Two acceptors, one staircase: aluminium and boron in 4H-SiC

PROBLEM

A 4H-SiC layer contains N₁ = 10¹⁴ cm⁻³ aluminium acceptors and N₂ = 10¹⁷ cm⁻³ boron acceptors. It contains no donors. Each acceptor can release one hole.

Model parameters, all assumed:
- aluminium ionisation energy E₁ = 0.20 eV (the shallow level)
- boron ionisation energy E₂ = 0.60 eV (the deep level)
- degeneracy factor g = 4 for both neutral acceptors, relative to weight 1 for the ionised state
- density-of-states mass of the holes m = 1.0 mₑ, where mₑ is the free-electron mass

The levels do not shift with temperature or concentration, and bound excited states are left out. Energies are measured upward from the valence-band edge.

(a) Derive the equation for the hole concentration p when the aluminium is fully ionised.
(b) Find the conditions for a plateau at p ≈ N₁, and test them at 330 K.
(c) Find the holes supplied by boron at 330 K, and the energy that governs them.
(d) Find p at 600 K, and the energy that governs it.
(e) Check the results against the full neutrality equation, and repeat the comparison at 200 K.

SOLUTION

Step 1. How many acceptors are ionised?

For species i, the ratio of neutral to ionised acceptors is g exp[(Eᵢ − E_F)/(k_B T)], where E_F is the Fermi level. For a non-degenerate hole gas, p = Nᵥ exp[−E_F/(k_B T)], with

Nᵥ = 2(2πm k_B T/h²)^(3/2).

Eliminating E_F makes the ratio equal to p/Kᵢ, where

Kᵢ = (Nᵥ/g) exp[−Eᵢ/(k_B T)].

Kᵢ is a concentration. The ionised part is therefore

Nᵢ⁻ = Nᵢ Kᵢ/(Kᵢ + p).

Pause and predict: what fraction is ionised when p = Kᵢ?

One half. A species is nearly all ionised when Kᵢ ≫ p.

Step 2. Write neutrality, then exhaust the aluminium.

With electrons neglected, which Step 7 checks, neutrality reads

p = N₁K₁/(K₁ + p) + N₂K₂/(K₂ + p).   [full equation]

For K₁ ≫ p the first term becomes N₁. Then (p − N₁)(K₂ + p) = N₂K₂, which rearranges to

p(p − N₁)/(N₁ + N₂ − p) = K₂.   [answer to (a)]

Let x = p − N₁ be the excess, which is the concentration of holes supplied by boron. In terms of x,

x(N₁ + x)/(N₂ − x) = K₂.

This is a quadratic equation with the positive root

x = 2K₂N₂ / {N₁ + K₂ + √[(N₁ + K₂)² + 4K₂N₂]}.

Step 3. When is there a plateau?

Pause and predict: two things must hold for p to stay near N₁. Which are they?

First, aluminium must be ionised at p ≈ N₁, which requires K₁ ≫ N₁. Second, boron must add little. For x ≪ N₁ and x ≪ N₂ the equation for x reduces to

x ≈ N₂K₂/N₁.

Here N₂ > N₁, so x ≪ N₁ is the stricter demand, and it requires K₂ ≪ N₁²/N₂.

At 330 K:

Nᵥ = 2.90 × 10¹⁹ cm⁻³
k_B T = 0.0284 eV
K₁ = 6.39 × 10¹⁵ cm⁻³, so K₁/N₁ = 63.9
K₂ = 4.97 × 10⁹ cm⁻³
N₁²/N₂ = 1.00 × 10¹¹ cm⁻³, which is 20.1 times K₂

Both conditions are met, so the layer is on the plateau. [answer to (b)]

Step 4. How large is the boron excess?

The short formula gives

x ≈ N₂K₂/N₁ = 4.97 × 10¹² cm⁻³.

The quadratic root gives x = 4.74 × 10¹² cm⁻³, hence p = N₁ + x = 1.05 × 10¹⁴ cm⁻³.

Step 5. Which energy governs the excess?

Pause and predict: does x follow E₂ or E₂/2?

Take the logarithm of the equation for x and differentiate at fixed N₁ and N₂. The result is

t = d ln x/d ln K₂ = 1/[1 + x/(N₁ + x) + x/(N₂ − x)].

As x becomes small compared with N₁ and N₂, t tends to 1. The excess then follows the full energy E₂. The reason is visible in x ≈ N₂K₂/N₁: aluminium fixes the hole concentration at N₁, so x is proportional to K₂.

At 330 K, t = 0.957, and the ionisation energy enters as tE₂ = 0.574 eV. [answer to (c)]

The factor Nᵥ also varies with temperature. The slope of ln K₂ against −1/(k_B T) is E₂ + (3/2)k_B T, so a plot of ln x has the slope

t[E₂ + (3/2)k_B T] = 0.615 eV.

Step 6. Climb the second step.

At 600 K, K₂ = 1.62 × 10¹⁴ cm⁻³, which exceeds N₁²/N₂. The plateau has ended.

Pause and predict: if N₁ ≪ p ≪ N₂, what does the equation from (a) become?

The factor p − N₁ becomes p, and the denominator becomes N₂. Hence p² ≈ N₂K₂ and

p ≈ √(N₂K₂) = 4.02 × 10¹⁵ cm⁻³.

The quadratic root gives p = N₁ + x = 4.00 × 10¹⁵ cm⁻³. This is 40.0 times N₁, while N₂ is 25.0 times p, so p lies well between the two concentrations.

Since dp = dx, the logarithmic slope of p is

s = d ln p/d ln K₂ = t x/p.

For N₁ ≪ p ≪ N₂, x/p tends to 1 and t tends to 1/2. The total hole concentration therefore follows E₂/2. Boron now supplies most of the holes, and those same holes hold back its further ionisation.

At 600 K, s = 0.484, and the ionisation energy enters as sE₂ = 0.290 eV, close to E₂/2 = 0.300 eV. With the temperature dependence of Nᵥ included, the slope of ln p against −1/(k_B T) is s[E₂ + (3/2)k_B T] = 0.328 eV. [answer to (d)]

Step 7. Check against the full equation.

In the full equation the left side rises with p and the right side falls, so there is one positive root. Solving numerically gives:

T = 200 K: full p = 4.24 × 10¹³ cm⁻³; exhausted-aluminium formula 1.00 × 10¹⁴ cm⁻³
T = 330 K: full p = 1.03 × 10¹⁴ cm⁻³; exhausted-aluminium formula 1.05 × 10¹⁴ cm⁻³
T = 600 K: full p = 3.99 × 10¹⁵ cm⁻³; exhausted-aluminium formula 4.00 × 10¹⁵ cm⁻³

Pause and explain: why does the formula miss at the lowest temperature?

There K₁/N₁ = 0.312, so the condition K₁ ≫ N₁ fails. Part of the aluminium is still neutral, and the layer is below the plateau. At 330 K the formula is high by 1.5 percent, because a little aluminium remains neutral. [answer to (e)]

From right to left, as the layer warms, the full hole concentration rises to a plateau near N₁ and then climbs the second step; the exhausted-aluminium formula follows it there but stays at N₁ on the cold side, where the full curve falls away. Both are plotted on a logarithmic scale against inverse temperature, with N₁ = 10¹⁴ cm⁻³, N₂ = 10¹⁷ cm⁻³ and the model parameters of the problem held fixed. The points mark the full solutions at the three temperatures listed above.

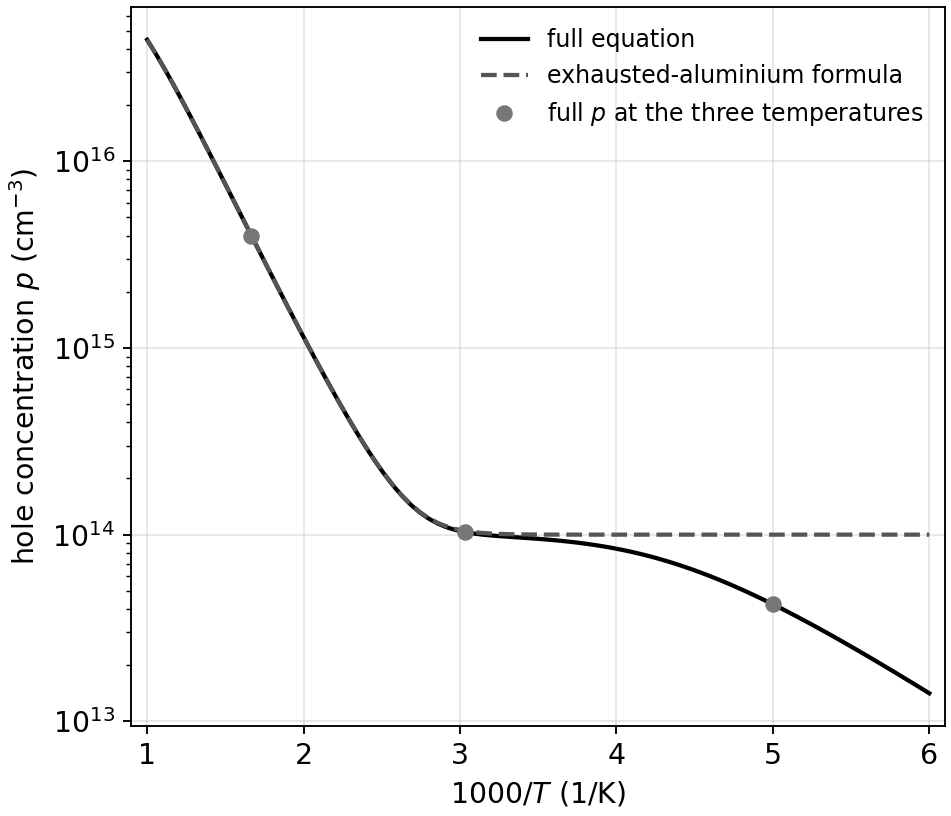

The neglect of electrons can be checked with the band gap E_g = 3.26 eV of 4H-SiC (compiled value, listed by Daiki Deguchi 2016, temperature not stated). Hold this gap constant and assume a conduction-band density of states equal to Nᵥ. At 600 K the electron concentration is

n = Nᵥ² exp[−E_g/(k_B T)]/p = 5.22 × 10⁻⁴ cm⁻³,

far below p. The non-degenerate formula is also consistent, since p/Nᵥ = 5.63 × 10⁻⁵ at this temperature.

RESULT

For this model layer the staircase reads:
- Plateau: p ≈ N₁, when K₁ ≫ N₁ and K₂ ≪ N₁²/N₂.
- Foot of the second step: boron supplies about N₂K₂/N₁ holes per unit volume, governed by E₂, under the same two conditions.
- Second step: p ≈ √(N₂K₂) for N₁ ≪ p ≪ N₂, governed by E₂/2.